Switching time of a uniaxial particle in a reversed axial field

PROBLEM

A barium ferrite particle is represented by the following model. It is a sphere of diameter D and volume V that stays uniformly magnetised. Its magnetisation is Ms m, where Ms is constant and m is a unit vector. The direction of m is given by the polar angle θ, measured from the easy axis +z, and by the azimuth φ, counted anticlockwise as seen from +z. The anisotropy energy is KV sin²θ with K > 0. The five parameters below are assumed round values, so all results belong to the model and not to the real material.

  Diameter: D = 20 nm
  Saturation magnetisation: Ms = 400 kA/m
  Anisotropy constant: K = 300 kJ/m³
  Gilbert damping constant: α = 0.1
  g factor: g = 2

SI units are used and angles are in radians. The motion obeys the Gilbert equation

  dm/dt = −γμ₀ m × H_eff + α m × dm/dt,   (1)

where γ = gμB/ħ is positive, μB is the Bohr magneton, and the effective field follows from the energy E of the particle as H_eff = −(∂E/∂m)/(μ₀MsV). Equation (1) contains no thermal field.

At t = 0 the magnetisation makes the angle a = 0.05 rad with +z. At that instant a uniform field of strength H, with μ₀H = 2 T, is switched on along −z and is then held constant. The switching time t_sw is defined as the time taken to go from θ = a to θ = π − a.

(a) Derive the equations of motion for θ and φ. Find the anisotropy field Hk and show that for H > Hk every initial angle between 0 and π leads to reversal.

(b) For H > Hk, derive a closed expression for the time taken to go from θ = a to θ = b, where 0 < a < b < π.

(c) Evaluate t_sw, and the times spent on the two sides of the equator θ = π/2.

(d) Find the number of turns that m makes about the z axis during the switching, and the energy dissipated.

(e) Find upper and lower bounds on t_sw. Tabulate t_sw and its bounds for H/Hk = 1.1, 1.5, 2 and 5, and find the limit of t_sw as H falls to Hk. Which field gives a switching time t* = 200 ps? Which damping constant gives the shortest time at the original field?

(f) The original field is now applied as a rectangular pulse of length t_p. Before the pulse, in zero field, the initial direction follows the Boltzmann distribution at T₀ = 300 K, restricted to the hemisphere θ < π/2. During and after the pulse the motion obeys equation (1), so that temperature enters through the initial angle alone. A write error occurs if m returns to +z. Find a pulse length that keeps the error probability at or below P* = 1 × 10⁻⁶, and the extra length needed for each further factor of 10 in the error probability.

SOLUTION

(a) Equations of motion

The demagnetising field of a uniformly magnetised sphere is −Ms m/3. It is parallel to m and exerts no torque, and its energy does not depend on the direction of m, so it is left out. With the applied field −H e_z and m_z = cosθ, the sum of the anisotropy and Zeeman energies is

  E = KV(1 − m_z²) + μ₀MsVH m_z = KV sin²θ + μ₀MsVH cosθ.   (2)

Differentiation with respect to m gives an effective field along the axis:

  H_eff = −(H − Hk cosθ) e_z,  with  Hk = (2/μ₀)(K/Ms).   (3)

Take the right-handed set of unit vectors m, e_θ, e_φ, for which m × e_θ = e_φ and m × e_φ = −e_θ. In this set

  e_z = cosθ m − sinθ e_θ,
  dm/dt = (dθ/dt) e_θ + sinθ (dφ/dt) e_φ.

The first relation gives m × e_z = −sinθ e_φ. The two terms on the right of (1) are therefore

  −γμ₀ m × H_eff = −γμ₀ (H − Hk cosθ) sinθ e_φ,
  α m × dm/dt = α (dθ/dt) e_φ − α sinθ (dφ/dt) e_θ.

Equating the e_θ components and the e_φ components of (1) gives

  dθ/dt = −α sinθ (dφ/dt),   (4)
  sinθ (dφ/dt) = −γμ₀ (H − Hk cosθ) sinθ + α (dθ/dt).

Insert (4) into the second equation and divide by sinθ, which is positive for 0 < θ < π. This yields dφ/dt, and (4) then yields dθ/dt:

  dφ/dt = −γμ₀ (H − Hk cosθ)/(1 + α²),   (5)
  dθ/dt = αγμ₀ sinθ (H − Hk cosθ)/(1 + α²).   (6)

The azimuth does not appear in (6), so the polar motion can be solved by itself. Define the reduced field h and the time scale τ by

  h = H/Hk,  τ = (1 + α²)/(αγμ₀Hk).

Equation (6) then reads

  τ dθ/dt = sinθ (h − cosθ).   (7)

For 0 ≤ h < 1 the right side of (7) is negative when 0 < θ < arccos h, so a moment that starts in this range returns to +z. For h > 1 the right side is positive throughout 0 < θ < π. The angle then grows monotonically from any initial value in this interval and tends to π, which is the required reversal.

The data give

  V = πD³/6 = 4.19 × 10⁻²⁴ m³,
  γ = gμB/ħ = 1.76 × 10¹¹ s⁻¹ T⁻¹,
  μ₀Hk = (2/Ms)K = 1.50 T.

Hence

  Hk = 1.194 × 10⁶ A/m,  H = 1.592 × 10⁶ A/m,  h = 1.333.

The condition H > Hk is met. With γμ₀Hk = 2.638 × 10¹¹ s⁻¹ and (1 + α²)/α = 10.1, the time scale is

  τ = 10.1/(2.638 × 10¹¹ s⁻¹) = 38.3 ps.

Linearising (7) about θ = 0 gives τ dθ/dt = (h − 1)θ, so a small initial angle grows as exp(t/τ₁). Linearising about θ = π shows in the same way that π − θ decays as exp(−t/τ₂). The two time constants are

  τ₁ = τ/(h − 1) = 115 ps,
  τ₂ = τ/(h + 1) = 16.4 ps.

(b) Closed form of the time

Since θ increases monotonically for H > Hk, it can replace t as the variable of integration. Separating the variables in (6) gives

  t(a→b) = [(1 + α²)/(αγμ₀)] ∫ dθ/[sinθ (H − Hk cosθ)],   (8)

with the integral taken from a to b. To split the integrand, use the identity

  (H + Hk cosθ)(H − Hk cosθ) − Hk² sin²θ = H² − Hk².

Dividing it by sinθ (H − Hk cosθ) gives

  (H² − Hk²)/[sinθ (H − Hk cosθ)] = H/sinθ + Hk cosθ/sinθ − Hk² sinθ/(H − Hk cosθ).

Each term on the right is a logarithmic derivative:

  H/sinθ = H d[ln tan(θ/2)]/dθ,
  Hk cosθ/sinθ = Hk d[ln sinθ]/dθ,
  Hk² sinθ/(H − Hk cosθ) = Hk d[ln(h − cosθ)]/dθ.

The arguments of all three logarithms are positive for 0 < θ < π and h > 1. Evaluating them between a and b, and collecting the two that carry the factor Hk, gives the result

  t(a→b) = A { H ln[tan(b/2)/tan(a/2)] + Hk ln[ sin b (H − Hk cos a) / (sin a (H − Hk cos b)) ] },

  with  A = (1 + α²)/[αγμ₀(H² − Hk²)].   (9)

It holds for a uniformly magnetised particle with the energy (2) that obeys (1), with α > 0, a constant axial field H > Hk, and 0 < a < b < π.

The product γμ₀ has the unit m/(A s). The factor A therefore has the unit (A s/m)/(A/m)² = s m/A. The expression in braces has the unit A/m, so t comes out in seconds.

(c) Switching time

For b = π − a one has tan(b/2) = cot(a/2), sin b = sin a and cos b = −cos a. Introduce the two pure numbers

  L = ln cot(a/2),
  Λ = ln[(h + cos a)/(h − cos a)].

The first logarithm in (9) is then 2L and the second is −Λ, so that

  t_sw = A (2HL − HkΛ) = τ (2hL − Λ)/(h² − 1).   (10)

The numerical values are

  L = 3.689,  Λ = 1.942,
  γμ₀ = 2.210 × 10⁵ m/(A s),
  H² − Hk² = 1.108 × 10¹² A²/m²,
  A = 4.124 × 10⁻¹⁷ s m/A,
  2HL = 1.174 × 10⁷ A/m,
  HkΛ = 2.318 × 10⁶ A/m.

The switching time is

  t_sw = (4.124 × 10⁻¹⁷ s m/A) × (9.424 × 10⁶ A/m) = 389 ps.

For the time t₁ from the start to the equator, put b = π/2 in (9). Then tan(b/2) = 1, sin b = 1 and cos b = 0, and

  t₁(a) = [τ/(h² − 1)] { h ln cot(a/2) + ln[(h − cos a)/(h sin a)] }.   (11)

For the time t₂ from the equator to π − a, use (9) with the limits π/2 and π − a:

  t₂(a) = [τ/(h² − 1)] { h ln cot(a/2) + ln[h sin a/(h + cos a)] }.

The second logarithms of these two expressions add up to −Λ, so t₁ + t₂ reproduces (10). With τ/(h² − 1) = 49.22 ps,

  t₁ = 49.22 ps × 6.532 = 321.5 ps,
  t₂ = 49.22 ps × 1.363 = 67.1 ps.

The first part takes 82.7 % of the switching time. The inequality t₁ > t₂ follows from (7): at the mirror angles θ and π − θ the factor sinθ is the same, but the remaining factor is h − |cosθ| above the equator and h + |cosθ| below it. The anisotropy field opposes the applied field in the first part and adds to it in the second.

(d) Precession and dissipated energy

By (5), dφ/dt is negative for H > Hk, so m circles clockwise as seen from +z throughout the reversal. The instantaneous precession frequency is

  f = γμ₀ (H − Hk cosθ)/[2π(1 + α²)].

It rises from 13.9 GHz at θ = a to 97.0 GHz at θ = π − a.

Equation (4) gives the shape of the path without reference to time:

  dφ/dθ = −1/(α sinθ).

Integration from a to b gives

  φ(b) − φ(a) = −(1/α) ln[tan(b/2)/tan(a/2)].   (12)

Neither H nor Hk appears in (12). A change of field within the range H > Hk therefore changes the speed along the spiral and leaves the spiral itself unchanged. For b = π − a the azimuth changes by −2L/α, and the number of turns is

  N = L/(πα) = 3.689/(π × 0.1) = 11.7.

For the energy balance, differentiate (2):

  dE/dθ = −μ₀MsV sinθ (H − Hk cosθ).

Equations (5) and (6) give the squared speed of the unit vector,

  |dm/dt|² = (dθ/dt)² + sin²θ (dφ/dt)² = [γμ₀ sinθ (H − Hk cosθ)]²/(1 + α²).

Multiplying dE/dθ by (6) and comparing with this expression gives

  dE/dt = −(αMsV/γ) |dm/dt|².

The energy thus falls monotonically in the constant field, and the energy dissipated by the damping is Q = E(a) − E(π − a). The anisotropy energy has the same value at both ends and cancels, which leaves

  Q = 2μ₀MsVH cos a = 6.69 × 10⁻¹⁸ J = 41.8 eV,

where MsV = 1.68 × 10⁻¹⁸ A m² and cos a = 0.9988.

This amount does not depend on α or on K.

(e) Dependence on field and damping

Bounds. In the integral (8) for t_sw, combine the contributions of θ and π − θ by means of

  1/(h − cosθ) + 1/(h + cosθ) = 2h/(h² − cos²θ).

This gives

  t_sw = τ ∫ 2h dθ/[sinθ (h² − cos²θ)],

with the integral taken from a to π/2. Inside this interval h² − 1 < h² − cos²θ < h², and the integral of 1/sinθ over it equals L. Therefore

  2τL/h < t_sw < 2τLh/(h² − 1).   (13)

At the original field the bounds are 212 ps and 484 ps, and they enclose the value found in (c). Their ratio h²/(h² − 1) tends to 1 for large h. In that limit t_sw approaches 2τL/h = 2L(1 + α²)/(αγμ₀H), which is independent of the anisotropy and inversely proportional to the field.

Compared with its two bounds (13), the exact switching time (10) lies well inside them near h = 1, where it rises steeply above the lower bound, and merges with both at large h. The three times are plotted against h on a logarithmic time axis, with α = 0.1, a = 0.05 rad and μ₀Hk = 1.50 T held fixed. The vertical line marks the original field, h = 1.333, and the horizontal line marks t* = 200 ps, which the exact curve crosses between the crossings of the two bounds.

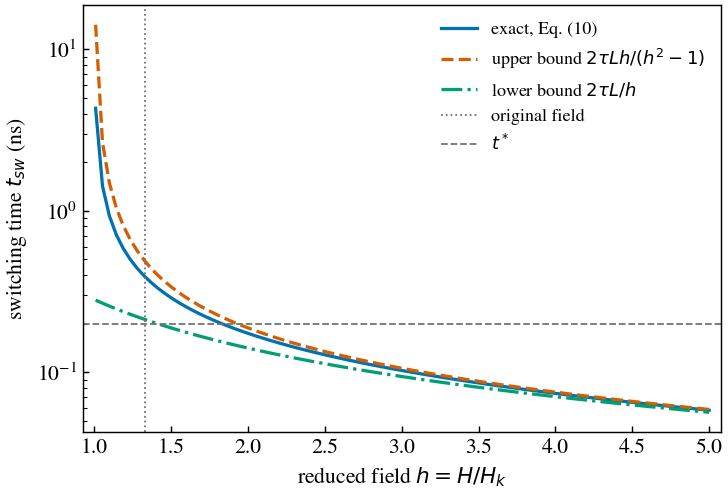

Equations (10) and (13) give the following values for the same initial angle a.

  h = 1.1: μ₀H = 1.65 T, t_sw = 0.927 ns, bounds 0.257 ns and 1.48 ns
  h = 1.5: μ₀H = 2.25 T, t_sw = 0.290 ns, bounds 0.188 ns and 0.339 ns
  h = 2: μ₀H = 3 T, t_sw = 0.174 ns, bounds 0.141 ns and 0.188 ns
  h = 5: μ₀H = 7.50 T, t_sw = 0.0582 ns, bounds 0.0565 ns and 0.0588 ns

Limit H → Hk. At h = 1 one has Λ = ln cot²(a/2) = 2L, so the numerator and the denominator of (10) both vanish. For a > 0 the integrand of (8) is continuous in h and θ on the whole range of integration, h = 1 included, so the limit is the integral taken at h = 1. With sinθ (1 − cosθ) = 4 sin³(θ/2) cos(θ/2), the antiderivative is

  ∫ dθ/[sinθ (1 − cosθ)] = (1/2) ln tan(θ/2) − 1/[4 sin²(θ/2)].

Between a and π − a the first term contributes L. The second contributes 1/[4 sin²(a/2)] − 1/[4 cos²(a/2)] = cos a/sin²a. Hence

  t_sw(H = Hk) = τ (L + cos a/sin²a) = 38.3 ps × 403.5 = 15.4 ns.

The limit is finite for every a > 0 and grows as τ/a² when a tends to zero. It is 39.8 times the switching time at the original field.

Field for the time t*. The integrand of (8) decreases with H at every angle, so t_sw is a strictly decreasing function of h and the equation t_sw = t* has at most one root with h > 1. The bounds (13) bracket it. The lower bound equals t* at

  h = q = 2τL/t* = 1.412,

so t_sw exceeds t* there. The upper bound equals t* where h² − qh − 1 = 0, that is at

  h = [q + √(q² + 4)]/2 = 1.930,

so t_sw is less than t* there. Solving

  (2hL − Λ)/(h² − 1) = t*/τ = 5.224

numerically between these two values, with Λ evaluated at each trial h, gives

  h = 1.830,  μ₀H = 1.830 × 1.50 T = 2.75 T.

Best damping. At fixed γ, H, Hk and end angles, the damping constant enters (9) through the factor

  (1 + α²)/α = 2 + (1 − α)²/α.

This factor has its least value, 2, at α = 1. At the original field the shortest switching time is therefore

  t_min = [2/(10.1)] × 389 ps = 76.9 ps.

By (12) the moment then makes L/π = 1.17 turns. The factor is unchanged when α is replaced by 1/α, and it diverges both for α → 0 and for α → ∞. At α = 0 equation (6) gives dθ/dt = 0, so the moment precesses at a fixed polar angle and does not reverse.

(f) Pulse length for a given error probability

After the pulse h = 0, and (7) becomes τ dθ/dt = −sinθ cosθ. A moment left with θ < π/2 returns to +z, and a moment left with θ > π/2 goes on to −z. The write therefore succeeds if the equator is crossed before the pulse ends.

Call the random initial angle θ₀. The time t₁(θ₀) of (11) is the integral of a positive function from θ₀ to π/2, so it decreases as θ₀ increases. It vanishes at θ₀ = π/2 and diverges as θ₀ → 0. Each pulse length thus defines one critical angle a_c through

  t_p = t₁(a_c),

and an error occurs for θ₀ < a_c.

In zero field the energy is KV sin²θ₀, and the element of solid angle is proportional to sinθ₀ dθ₀. With Boltzmann's constant kB, the probability density of θ₀ on the upper hemisphere is

  p(θ₀) = (1/Z) sinθ₀ exp(−Δ sin²θ₀),  with  Δ = KV/(kB T₀),

where Z is the integral of sinθ₀ exp(−Δ sin²θ₀) from 0 to π/2. The data give

  Δ = (1.26 × 10⁻¹⁸ J)/(4.14 × 10⁻²¹ J) = 303,

and numerical quadrature gives Z = 0.001651.

The error probability P is the integral of p from 0 to a_c. On this interval the exponential lies between exp(−Δa_c²) and 1, and the integral of sinθ₀ is 1 − cos a_c = 2 sin²(a_c/2). Therefore

  (2/Z) sin²(a_c/2) exp(−Δa_c²) ≤ P ≤ (2/Z) sin²(a_c/2).   (14)

Setting the upper bound equal to P* guarantees P ≤ P*, and gives

  a_c = 2 arcsin √(ZP*/2) = 5.75 × 10⁻⁵ rad.

Since 1 − exp(−x) ≤ x, the lower bound in (14) shows that P falls short of P* by a fraction no larger than Δa_c² = 1.0 × 10⁻⁶. Inserting a_c into (11) gives the pulse length

  t_p = 49.22 ps × 22.32 = 1.099 ns.

This is 3.42 times the time t₁ found in (c) for the initial angle a.

To find how t_p depends on the error probability, let a_c tend to zero in (11). Then cot(a_c/2) can be replaced by 2/a_c, sin a_c by a_c, and cos a_c by 1, with differences in the logarithms that vanish in the limit. The coefficient of ln(1/a_c) is τ(h + 1)/(h² − 1) = τ₁, so that

  t_p → τ₁ ln(1/a_c) + C,
  C = [τ/(h² − 1)] { h ln 2 + ln[(h − 1)/h] } = −22.7 ps.

In the same limit both bounds in (14) approach a_c²/(2Z). Eliminating a_c gives, for P → 0,

  t_p → (τ₁/2) ln[1/(2ZP)] + C.   (15)

At P = P* this form gives 1.099 ns, in agreement with the value from (11). According to (15), the error probability of the model falls as exp(−2t_p/τ₁) for long pulses. Each further factor of 10 in the error probability costs the extra pulse length

  δt = (τ₁/2) ln 10 = (1 + α²) ln 10/[2αγμ₀(H − Hk)] = 132 ps.

This increment is fixed by α, γ and the excess field H − Hk. The volume and the temperature enter (15) through Z, so they shift the pulse length by a constant and leave δt unchanged.